Hillert criterion for three-phase reactions in a ternary alloy

STATEMENT

A ternary alloy with components A, B and C holds three phases in equilibrium: a liquid L and two solid solutions α and β. The pressure and the bulk composition are fixed, and the amounts are counted in moles of atoms.

Conventions. A composition is the pair (mole fraction of B, mole fraction of C); the rest is A. Phase p has composition x_p(T) and amount f_p, with f_α + f_β + f_L = 1. The bulk composition is X. A prime means d/dT at fixed X, and v_p = x_p′. The three points x_p are not collinear, and they move smoothly with temperature.

The reaction on cooling is read from the signs of the f_p′. A phase with f_p′ > 0 is consumed on cooling, and one with f_p′ < 0 is formed.

• Eutectic, L → α + β: f_L′ > 0, f_α′ < 0, f_β′ < 0.
• Peritectic, L + α → β: f_L′ > 0, f_α′ > 0, f_β′ < 0. Exchanging α and β gives L + β → α.

The rates follow from the geometry of the tie triangle:

(1) f_p′ = r_pα f_α + r_pβ f_β + r_pL f_L, with r_pq = −n_p·v_q.

Here n_p is the vector that satisfies n_p·(x_p − x_q) = 1 for both other phases q. The number r_pq is the value that f_p′ takes at corner q of the triangle.

Four consequences hold at each temperature.

(a) f_α′ is an affine function of X. If it is not constant, its zero locus is a straight line.

(b) This line passes through the interior of the tie triangle if and only if r_αα, r_αβ and r_αL include both a positive and a negative number. Where f_L′ > 0 and f_β′ < 0 on both sides, the line separates eutectic from peritectic alloys.

(c) Let r_LL > 0, and let r_αL and r_βL be nonzero. The tangent rule extends the tangent of the liquid path to the straight line through α and β. It assigns a eutectic reaction if the intersection lies between α and β, and a peritectic one if it lies outside. This is the criterion in the limit f_L → 1.

(d) Under the same premises, the tangent rule gives the correct signs throughout the interior if and only if, for each p, neither r_pα nor r_pβ has the sign opposite to r_pL. Fixed solids, v_α = v_β = 0, satisfy this condition, and so do some moving solids.

PROOF

At fixed pressure, three components in three phases leave one degree of freedom by the Gibbs phase rule. The temperature therefore fixes the x_p along the given equilibrium, whatever X is. The mass balance is

Σ f_q x_q = X, Σ f_q = 1.

Differentiation at fixed X gives

Σ f_q′ x_q + Σ f_q v_q = 0, Σ f_q′ = 0.

Take the scalar product of the first equation with n_p. Since n_p·x_q = n_p·x_p − 1 for q ≠ p, the first sum becomes

(n_p·x_p) Σ f_q′ − Σ_{q≠p} f_q′ = 0 + f_p′.

Hence f_p′ = −Σ f_q n_p·v_q, which is (1). The vector n_p exists and is unique because the triangle is not degenerate. With x_p = (y_p, z_p), for example,

n_α = (z_β − z_L, y_L − y_β)/D,
D = (y_β − y_α)(z_L − z_α) − (y_L − y_α)(z_β − z_α).

(a) At fixed T the amounts f_q are the barycentric coordinates of X, which are affine in X. By (1), so is f_α′.

(b) In the interior all f_q are positive. A sum with positive weights can vanish only if its terms include both signs or are all zero. All zero makes f_α′ constant and leaves no line. Conversely, if both signs occur at the corners, continuity gives a zero in the interior.

(c) The barycentric coordinate λ_p has gradient n_p. On the tangent x_L + s v_L it changes by s n_p·v_L = −s r_pL. The coordinate λ_L, which starts at 1, vanishes at s = 1/r_LL. At that point

λ_α = −r_αL/r_LL, λ_β = −r_βL/r_LL.

Both are positive exactly when r_αL < 0 and r_βL < 0, the eutectic case. If r_αL > 0, then λ_α < 0 and the intersection lies outside, on the far side of β; the reaction is L + α → β. For f_L → 1, (1) gives f_p′ → r_pL, so the signs agree.

(d) If no corner value opposes r_pL, the sum (1) has the sign of r_pL in the whole interior. If one does, f_p′ has the opposite sign close to that corner. For fixed solids, f_p′ = r_pL f_L. For solids that move parallel to the liquid, v_α = c_α v_L and v_β = c_β v_L with c_α, c_β ≥ 0,

f_p′ = r_pL (f_L + c_α f_α + c_β f_β),

which again has the sign of r_pL.

SMALLEST MODEL

Consider a model ternary alloy for a metal contact. One solid is fixed, one moves along the edge αβ, and the liquid moves. With τ = T − T₀,

x_α = (a, a),
x_β = (a + b + wτ, a),
x_L = (a + pτ, a + b − qτ), with 0 < p < q and w > 0.

The assumed parameters are a = 0.1, b = 0.6, p = 0.0005 per K, q = 0.002 per K and w = 0.001 per K. The results below belong to this model.

These paths belong to an equilibrium. Give each phase the molar Gibbs energy

G_p(x, T) = ℓ(x, T) + (k/2)|x − x_p(T)|², k > 0,

where ℓ is affine in x and common to all phases. Each G_p lies above the plane ℓ except at x_p(T), where it touches it. Any mixture of bulk composition X thus has a Gibbs energy of at least ℓ(X), and inside the triangle the three phases at x_p(T) reach this value. The triangle is a facet of the convex hull. Choosing ∂²ℓ/∂T² < −k|v_p|² for every p makes the heat capacity of each phase at fixed composition positive.

Write X = (Y, Z), η = Y − a and ζ = Z − a. The mass balance gives

f_L = ζ/(b − qτ),
f_β = (η − pτ f_L)/(b + wτ),
f_α = 1 − f_β − f_L.

At τ = 0 the derivatives are

f_L′ = q f_L/b,
f_β′ = −(p f_L + w f_β)/b,
(2) f_α′ = −[(q − p) f_L − w f_β]/b.

Throughout the interior f_L′ > 0 and f_β′ < 0, so the sign of f_α′ decides the reaction. The locus f_α′ = 0 is the line

(q − p)(Z − a) = w(Y − a).

It starts at corner α and meets the edge βL at f_L = w/(w + q − p) = 0.400. Alloys between this line and the edge αβ react peritectically. Their share of the triangle's area is the same number, 0.400, because the two parts have a common apex α and bases on the edge βL.

Two alloys at T₀. They have the same amount of α, with the amounts of L and β exchanged.

Alloy 1: Y = 0.22, Z = 0.46
f_α = 0.200, f_β = 0.200, f_L = 0.600
f_α′ = −0.00117 per K
Reaction: L → α + β

Alloy 2: Y = 0.46, Z = 0.22
f_α = 0.200, f_β = 0.600, f_L = 0.200
f_α′ = 5.00 × 10⁻⁴ per K
Reaction: L + α → β

After cooling by 10 K the closed forms give f_α = 0.211 in alloy 1 and f_α = 0.195 in alloy 2. The first has gained α and the second has lost it, although both have passed through the same tie triangles.

Which alloys in the tie triangle react peritectically at T₀? The plot shows the triangle and the line f_α′ = 0 in the plane of the mole fractions, with a = 0.1, b = 0.6, p = 0.0005 per K, q = 0.002 per K and w = 0.001 per K held fixed. Inside the triangle, the peritectic alloys lie below the line, as alloy 2 does, and the eutectic ones above it, as alloy 1 does.

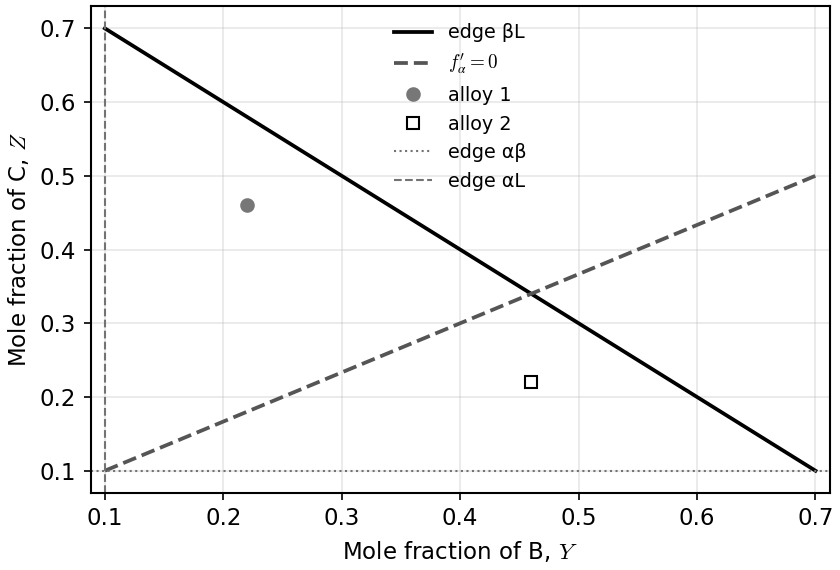

COMPARISON WITH THE GENERAL STATEMENT

In the model n_α = (−1/b, −1/b), v_α = 0, v_β = (w, 0) and v_L = (p, −q). The corner values of f_α′ are therefore

r_αL = −(q − p)/b = −0.00250 per K,
r_αα = 0,
r_αβ = w/b = 0.00167 per K.

Inserted in (1), they reproduce (2). Both signs occur, so by (b) the line must cross the triangle; the zero at corner α makes it pass through that corner.

The tangent of the liquid path meets the line αβ at a B fraction of a + bp/q = 0.250. This lies between α at 0.1 and β at 0.700, so the tangent rule assigns a eutectic reaction to every alloy in the triangle. It is right for alloy 1 and wrong for alloy 2. For w → 0 both solids are fixed, the peritectic share w/(w + q − p) goes to zero, and the rule holds in the whole interior.

CHANGE OF REACTION DURING COOLING

The line moves with temperature and can sweep across an alloy. For general τ the closed forms give

f_α′ = −qw (N₁τ² + 2N₀τ + M)/[(b − qτ)²(b + wτ)²],
N₀ = b(η + ζ),
N₁ = (w − p)ζ − qη,
M = b²[(q − p)ζ − wη]/(qw).

At τ = 0 this is (2). One zero is

τ* = −M/[N₀ + √(N₀² − N₁M)].

Alloy 3, with Y = 0.4 and Z = 0.35, has M > 0 and N₁ < 0. It starts at T₀ with f_α = 0.0833 and a eutectic reaction. At 20.2 K below T₀ its α content reaches a maximum of 0.0854. The other zero violates b − qτ > 0 and plays no part.

On further cooling f_α′ > 0. The other two signs persist, since f_L′ = qζ/(b − qτ)² > 0 and

f_β′ = −[pbζ/(b − qτ)² + w f_β]/(b + wτ) < 0.

The reaction has become L + α → β. At 40 K below T₀ all three phases are still present, and f_α has fallen to 0.0835. One alloy on one continuous path of tie triangles thus passes from a eutectic to a peritectic reaction.